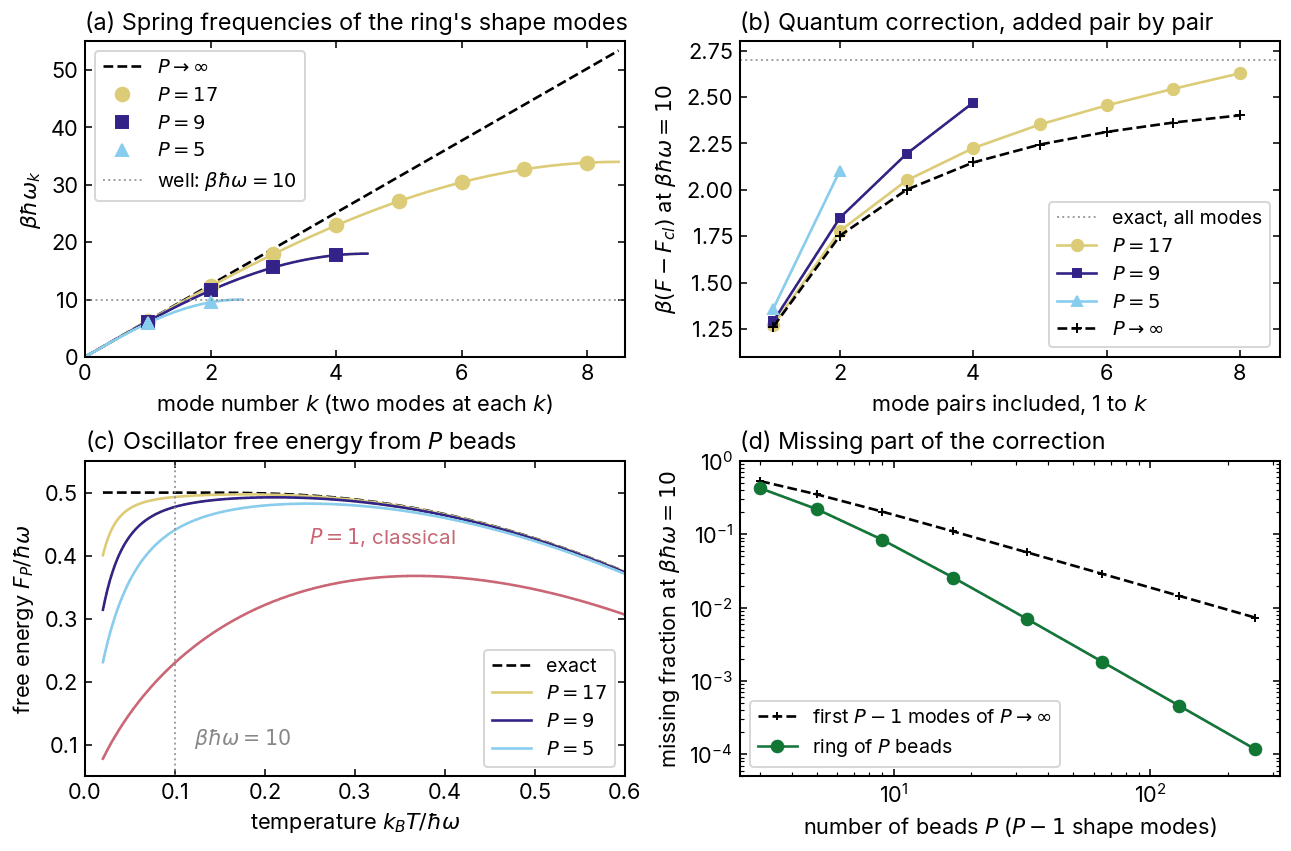

**Figure 1. How a ring of $P$ beads recovers the quantum free energy of a harmonic oscillator.** All results are analytic. The oscillator has frequency $\omega$, and $\beta=1/k_BT$. (a) Spring frequencies $\omega_k$ of the ring's shape modes, without the well. Symbols mark the modes; solid curves continue the finite-$P$ formula between them. (b) Quantum correction to the classical free energy $F_{cl}$, accumulated over mode pairs at $\beta\hbar\omega=10$. (c) Free energy $F_P$ against temperature; the vertical line marks the temperature used in (b) and (d). (d) Fraction of the exact correction still missing, for the ring of $P$ beads and for the first $P-1$ modes of the continuous ring ($P\to\infty$). Only odd $P$ are used in (b) and (d), so that all shape modes form pairs.

A path-integral calculation with $P$ beads omits all but $P-1$ shape modes of the continuous ring, yet it converges faster than this omission alone would allow. The reason is the downward bend in Fig. 1a. The finite ring has $\beta\hbar\omega_k=2P\sin(\pi k/P)$, below the straight line $2\pi k$, so its springs are too soft. Each pair of modes adds $\ln(1+\omega^2/\omega_k^2)$ to $\beta(F-F_{cl})$, and a softer pair therefore adds too much. In Fig. 1b, the nine-bead ring ends at the fourth pair, about 0.32 above the continuous ring cut off at the same pair. That cut-off sum still lies about 0.55 below the exact value, so the soft springs make up nearly three fifths of what the absent modes would have supplied. The same comparison at the last point for $P=17$ gives about three quarters. For large $P$, the omitted tail is $(\beta\hbar\omega)^2/(2\pi^2P)$ to leading order, and the excess from the retained modes has exactly the same leading term. The $1/P$ errors cancel, leaving an error of order $1/P^2$, which appears as the steeper line in Fig. 1d. Correcting the spring frequencies to their continuous-ring values while keeping only $P-1$ modes would thus make the result worse. The cost can be read along the $10^{-2}$ level of Fig. 1d: the bead numbers at which the two lines cross it differ by a factor of about seven.

The choice of $P$ is governed by how the well frequency compares with the top of the spring band. In the units of Fig. 1a, the band does not move with temperature; cooling instead raises the horizontal line $\beta\hbar\omega$. At the temperature shown, this line just touches the top of the five-bead band, at $\beta\hbar\omega=2P$. The height of the light-blue curve where it meets the vertical line in Fig. 1c gives the free energy under this condition. The curves for $P=9$ and $P=17$ pass through the same height at $k_BT/\hbar\omega=1/18$ and $1/34$, respectively, where the well frequency reaches the tops of their own bands. This agreement follows from the low-temperature form

$$\frac{F_P}{\hbar\omega}\simeq\frac{P}{\beta\hbar\omega}\,\operatorname{arsinh}\!\left(\frac{\beta\hbar\omega}{2P}\right),$$

which depends only on the ratio $\beta\hbar\omega/P$. Matching the band top to the well frequency leaves the free energy about 12% below the zero-point energy $\hbar\omega/2$. Raising the band top to 3.4 times the well frequency, as $P=17$ does at $\beta\hbar\omega=10$, reduces the shortfall to about 1.4%. In this low-temperature regime, halving the temperature therefore requires twice as many beads to keep the same accuracy, whereas at fixed temperature doubling an already large $P$ reduces the error about fourfold.